# The uniform-field assumption behind the absorption maximum of a thin conducting film

A film with real sheet conductance $y$, measured in units of the vacuum admittance $1/Z_0$, on a lossless semi-infinite substrate of index $n$ absorbs the fraction

$$A_0=\frac{4y}{(1+n+y)^2} \tag{1}$$

of the light that arrives from the air side. The maximum is $1/(1+n)$, at $y=1+n$. For an absorber layer in a sub-melt laser anneal, this fraction converts incident fluence into deposited heat. Equation (1) treats the film as a sheet, with one value of the electric field throughout its thickness. In these notes I drop that assumption, also allow the conductivity an imaginary part, and work out the first change in the height and position of the maximum.

## Premises and field equations

I take a monochromatic plane wave at normal incidence, with time dependence $e^{-i\omega t}$, vacuum wavelength $\lambda$ and $k_0=\omega/c=2\pi/\lambda$. Air, with index 1, fills $z<0$. The film occupies $0<z<d$, and the substrate, with real $n\ge1$, fills $z>d$. All media are linear, local, homogeneous and non-magnetic, and the interfaces are flat. The material constants depend neither on thickness nor on temperature.

I write the relative permittivity of the film as

$$\varepsilon=N^2=b+i\varepsilon'',\qquad \varepsilon''=\frac{\sigma}{\varepsilon_0\omega},$$

where $\sigma>0$ is the real part of the conductivity and $N$ is the root with positive imaginary part. A purely real conductivity means $b=1$. I carry a general real $b$ through the algebra so that I can see what the sign of the correction depends on. The two dimensionless measures of thickness are

$$\delta=k_0d,\qquad y=Z_0\sigma d=\varepsilon''\delta .$$

With the skin depth defined as $\ell=\sqrt{2/(\mu_0\sigma\omega)}$, their product is $y\delta=2d^2/\ell^2$. At fixed $y$, therefore, the single limit $\delta\to0$ makes the film thin against both the wavelength and the skin depth.

The substrate carries a single outgoing wave, so I integrate from the back of the film toward the light. Let $s=1-z/d$, which is 0 at the substrate and 1 at the air side. Let $E_t$ be the electric field at the substrate interface, and put $u=E/E_t$ and $v=Z_0H/E_t$ for the tangential fields. Maxwell's equations become

$$\frac{du}{ds}=-i\delta\,v,\qquad \frac{dv}{ds}=(y-ib\delta)\,u,\qquad u(0)=1,\quad v(0)=n. \tag{2}$$

At the air side, continuity of the fields gives $1+r=t\,u(1)$ and $1-r=t\,v(1)$, where $r$ and $t$ are the amplitude coefficients of reflection and transmission. Hence

$$t=\frac2D,\qquad r=\frac{u(1)-v(1)}{D},\qquad D=u(1)+v(1).$$

The absorptance is

$$A=1-|r|^2-n|t|^2=\frac{4\left\{\operatorname{Re}[u(1)\,\overline{v(1)}]-n\right\}}{|D|^2}, \tag{3}$$

with the bar denoting the complex conjugate. Equation (2) gives $d\,\operatorname{Re}(u\bar v)/ds=y|u|^2$, and $\operatorname{Re}(u\bar v)=n$ at $s=0$. Integrating across the film turns (3) into the Joule-heating form

$$A=\frac{4y}{|D|^2}\int_0^1|u|^2\,ds. \tag{4}$$

Up to here I have placed no restriction on the thickness.

## Where the assumption enters

The sheet model is (2) with $\delta=0$ and $y$ held fixed. The first equation then loses Faraday induction across the film, and $u=1$ everywhere. The second loses the reactive current $-ib\delta\,u$, and $v=n+ys$. The integral in (4) equals 1 and $D=1+n+y$, which gives (1). Its derivative,

$$\frac{dA_0}{dy}=\frac{4(1+n-y)}{(1+n+y)^3},$$

changes from positive to negative at $y=1+n$, where $A_0=1/(1+n)$.

The assumption is thus used twice in (4). It fixes the mean of $|u|^2$ in the numerator, and it fixes the denominator $|D|^2$, which sets the strength of the field relative to the incident wave. I have to correct both to the same order.

## The first correction

A symmetry tells me which order to look for. At fixed real $y$, $b$ and $n$, replacing $\delta$ by $-\delta$ turns (2) into its complex conjugate. Equation (4) contains $u$ and $D$ through their moduli, so $A$ is an even function of $\delta$. The coefficients in (2) are polynomials in $\delta$, and $D\ne0$ at $\delta=0$, so $A$ has a Taylor series there. The term linear in $\delta$ vanishes, and I need the fields through $\delta^2$.

I write

$$u=1-i\delta\,p+\delta^2u_2+\dots,\qquad v=n+ys-i\delta\,q+\delta^2v_2+\dots$$

Matching powers of $\delta$ in (2) gives

$$\frac{dp}{ds}=n+ys,\quad \frac{dq}{ds}=b+yp,\quad \frac{du_2}{ds}=-q,\quad \frac{dv_2}{ds}=yu_2-bp,$$

with all four functions zero at $s=0$. I integrate them in that order:

$$p=ns+\frac{ys^2}{2},\qquad q=bs+\frac{nys^2}{2}+\frac{y^2s^3}{6},$$

$$u_2=-\left(\frac{bs^2}{2}+\frac{nys^3}{6}+\frac{y^2s^4}{24}\right),$$

$$v_2=-\left(\frac{bns^2}{2}+\frac{bys^3}{3}+\frac{ny^2s^4}{24}+\frac{y^3s^5}{120}\right).$$

The first-order change of $u$ is imaginary. At that order the field acquires a phase difference $\delta(n+y/2)$ between the two faces, while its modulus stays uniform. The heat source, proportional to $|u|^2=1+\delta^2(p^2+2u_2)+O(\delta^4)$, becomes non-uniform at second order. Its ratio between the front and back faces is

$$|u(1)|^2=1+\delta^2\left(n^2-b+\frac{2ny}{3}+\frac{y^2}{6}\right)+O(\delta^4), \tag{5}$$

and its mean is $1+\delta^2M+O(\delta^4)$, with

$$M=\int_0^1(p^2+2u_2)\,ds=\frac{n^2-b}{3}+\frac{ny}{6}+\frac{y^2}{30}.$$

For the denominator I add $u$ and $v$ at $s=1$ and find $D=S-i\delta P-\delta^2Q+O(\delta^3)$, where

$$S=1+n+y,\qquad P=n+b+\frac{(1+n)y}{2}+\frac{y^2}{6},$$

$$Q=\frac{(1+n)b}{2}+\frac{(n+2b)y}{6}+\frac{(1+n)y^2}{24}+\frac{y^3}{120}.$$

Then $|D|^2=S^2+\delta^2(P^2-2SQ)+O(\delta^4)$, and (4) becomes

$$A=A_0\left[1+C(y)\,\delta^2+O(\delta^4)\right],\qquad C(y)=M-\frac{P^2}{S^2}+\frac{2Q}{S}. \tag{6}$$

This is the first correction, as an expansion for small $\delta$ at fixed $y$, $b$ and $n$.

## Height and position of the maximum

I abbreviate $m=1+n$ and mark the sheet optimum $y=m$ with a star. Its thickness is $d_*=m/(Z_0\sigma)$, so that $\delta_*=m/\varepsilon''$. At this point $S=2m$, and the pieces of $C$ are

$$M=\frac{n^2-b}{3}+\frac{nm}{6}+\frac{m^2}{30},\qquad \frac PS=\frac{n+b}{2m}+\frac m3,\qquad \frac{2Q}{S}=\frac{n+5b}{6}+\frac{m^2}{20}.$$

Collecting terms and completing the square in $b$ gives

$$C_*=\frac{n(3n-1)}{6}-\frac{(b-b_0)^2}{4m^2},\qquad b_0=\frac{n^2-n+1}{3}. \tag{7}$$

For a purely real conductivity this reduces to

$$C_*=\frac{17n^2-2n-4}{36}\qquad(b=1).$$

This is positive at $n=1$ and increases with $n$. A film with real conductivity and small nonzero $\delta_*$ therefore absorbs more than $1/(1+n)$.

To find the maximum for a given material I vary $d$, which changes $y$ and $\delta=y/\varepsilon''$ together. The small parameter is then $1/\varepsilon''$, and (6) reads

$$\ln A=\ln A_0(y)+\frac{y^2C(y)}{\varepsilon''^2}+O(\varepsilon''^{-4}).$$

At $y=m$ the first derivative of $\ln A_0$ is zero and the second is $-1/(2m^2)$. With $C_*'$ denoting $dC/dy$ at $y=m$, the stationary point obeys, to leading order,

$$-\frac{y-m}{2m^2}+\frac{2mC_*+m^2C_*'}{\varepsilon''^2}=0.$$

At $y=m$, the derivatives of $M$, $P/S$ and $2Q/S$, each multiplied by $m$, are $nm/6+m^2/15$, $m/4-(n+b)/(4m)$ and $(n-b+m^2)/12$. They combine to

$$mC_*'=\frac{n(n+2)}{6}-\frac{2m^2}{45}+\frac{(b-b_0)^2}{4m^2}.$$

The maximum near $d_*$ therefore lies at

$$d_{\max}=d_*\left[1+K\delta_*^2+O(\delta_*^4)\right],\qquad K=4C_*+2mC_*'. \tag{8}$$

Because $A_0$ is stationary at $y=m$, a displacement of order $\delta_*^2$ changes the height at order $\delta_*^4$. The corrected maximum is

$$A_{\max}=\frac{1}{1+n}\left[1+C_*\delta_*^2+O(\delta_*^4)\right]. \tag{9}$$

Using $m\delta_*=2d_*^2/\ell^2$, I can write the relative correction in two further ways:

$$C_*\delta_*^2=\frac{4C_*}{m^2}\left(\frac{d_*}{\ell}\right)^4=C_*\left(\frac{m\,\varepsilon_0\omega}{\sigma}\right)^2. \tag{10}$$

At fixed $n$ and $b$ it is of fourth order in the ratio of thickness to skin depth, and it falls as the inverse square of the conductivity.

## Size for a metal film on oxide

The setting is an absorber of the chromium-on-fused-silica kind at a wavelength of 2 µm. I represent it by a model metal on a model transparent oxide, with an assumed substrate index $n$ = 1.45, an assumed conductivity at the laser frequency $\sigma$ = 5.0 × 10⁵ S/m, and an assumed $b$ = 1. All the numbers that follow belong to this model.

These inputs give $\varepsilon''$ = 60.0 and a skin depth of 58.1 nm. The sheet optimum is $y$ = 2.45, which corresponds to a thickness $d_*$ = 13.0 nm and an absorptance of 0.4082. The expansion parameter is $\delta_*$ = 0.0409, and $d_*/\ell$ = 0.224.

The field differs in phase by 0.109 rad between the faces of the film. By (5), the heat source at the front exceeds that at the back by 0.75%.

The three contributions to $C_*$ are $M$ = 1.160, $-P^2/S^2$ = −1.734 and $2Q/S$ = 1.375. They partly cancel, leaving $C_*$ = 0.801. Equation (9) then raises the maximum by **0.134% of its value**, from 0.4082 to 0.4087. To this order, the incident fluence needed to deposit a given energy per unit area falls by the same fraction. The squared ratio $(d_*/\ell)^2$ is 5.0%, so using it as an error estimate would overstate the correction by a factor of 37.

In (8) I find $K$ = 4.36. The optimum thickness grows by 0.73%, or 0.095 nm.

## Comparison with the closed solution

For a homogeneous film, (2) has the solution

$$u=\cos(N\delta s)-\frac{in}{N}\sin(N\delta s),\qquad v=n\cos(N\delta s)-iN\sin(N\delta s). \tag{11}$$

Inserting it into (3) gives the absorptance without an expansion in $\delta$. At $d_*$ the model film absorbs 0.134% more than the sheet, in relative terms. Maximising over thickness numerically moves the optimum by 0.74%, against 0.73% from (8).

Equation (11) also gives the opaque limit. As $d\to\infty$, $v(1)/u(1)\to N$ and $t\to0$, so that

$$A_\infty=1-\left|\frac{1-N}{1+N}\right|^2=\frac{4\operatorname{Re}N}{|1+N|^2}.$$

In the table I keep $\lambda$, $n$ and $b$ and add three further assumed conductivities. The two percentage columns give the relative excess of $A(d_*)$ over $1/(1+n)$.

| $\sigma$ (S/m) | $d_*$ (nm) | $\delta_*$ | $C_*\delta_*^2$ (%) | From (3) and (11) (%) | $A_\infty$ |
|---|---|---|---|---|---|
| 2.0 × 10⁶ | 3.25 | 0.0102 | 0.00836 | 0.00836 | 0.167 |
| 5 × 10⁵ | 13.0 | 0.0409 | 0.134 | 0.134 | 0.307 |
| 2 × 10⁵ | 32.5 | 0.102 | 0.836 | 0.832 | 0.441 |
| 10⁵ | 65.0 | 0.204 | 3.34 | 3.28 | 0.563 |

In each row the second-order term reproduces the excess to within 3% of that excess. By (10), the term stays below a chosen tolerance of 1% for conductivities above 1.8 × 10⁵ S/m, that is, for $d_*$ below 36 nm. In the last two rows the opaque film absorbs more than the film of thickness $d_*$. At those conductivities the sheet optimum does not give the largest absorptance over all thicknesses.

Over what range of thickness does the sheet model hold? I plot (1) and the closed solution from (3) and (11) against $d/d_*$ for the four conductivities of the table, with $\lambda$ = 2 µm, $n$ = 1.45 and $b$ = 1 held fixed. The curves stay close together up to $d=d_*$, but at larger thickness the sheet absorptance falls toward zero while each closed solution levels off at its own $A_\infty$, which for the two lowest conductivities lies above the sheet maximum of 0.4082.

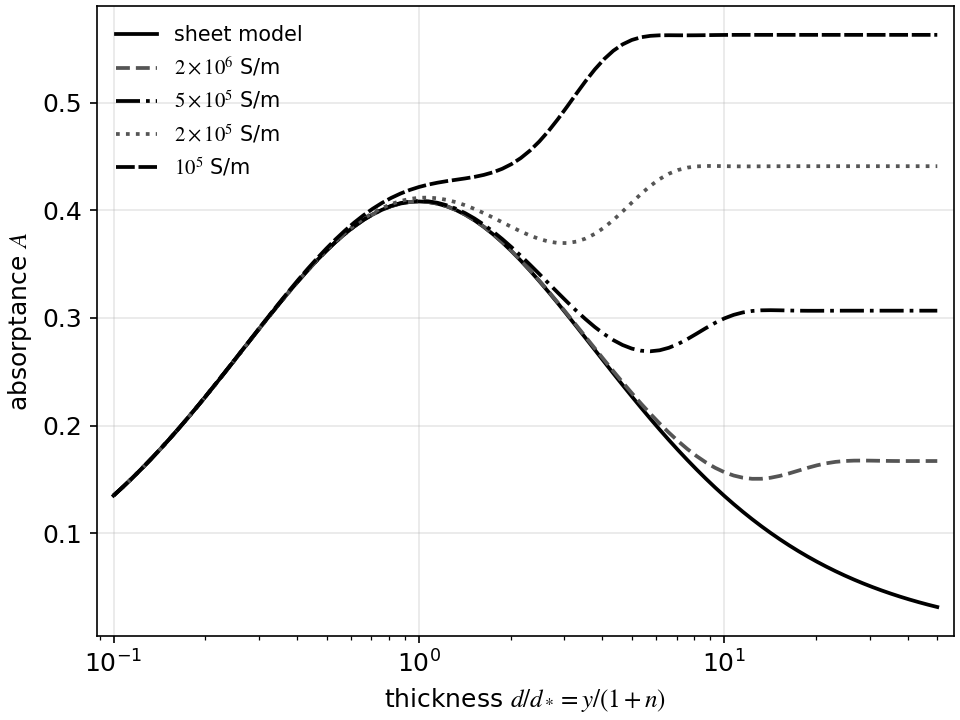

## What fixes the sign

Equation (7) is a downward parabola in $b$. The correction is positive when

$$|b-b_0|<m\sqrt{\frac{2n(3n-1)}{3}},$$

which for the model substrate means $b$ between −3.86 and 4.96. For $b$ below or above this interval, the second-order correction in (9) is negative.

With the original conductivity and an assumed $b$ = −10, I get $C_*$ = −3.83 and a relative correction of −0.64%. The closed solution at $d_*$ gives −0.63%. The sign of the correction thus depends on the real part of the permittivity, which has dropped out of (1). For both values of $b$ in the model at that conductivity, the correction is smaller in magnitude than 1% of $1/(1+n)$.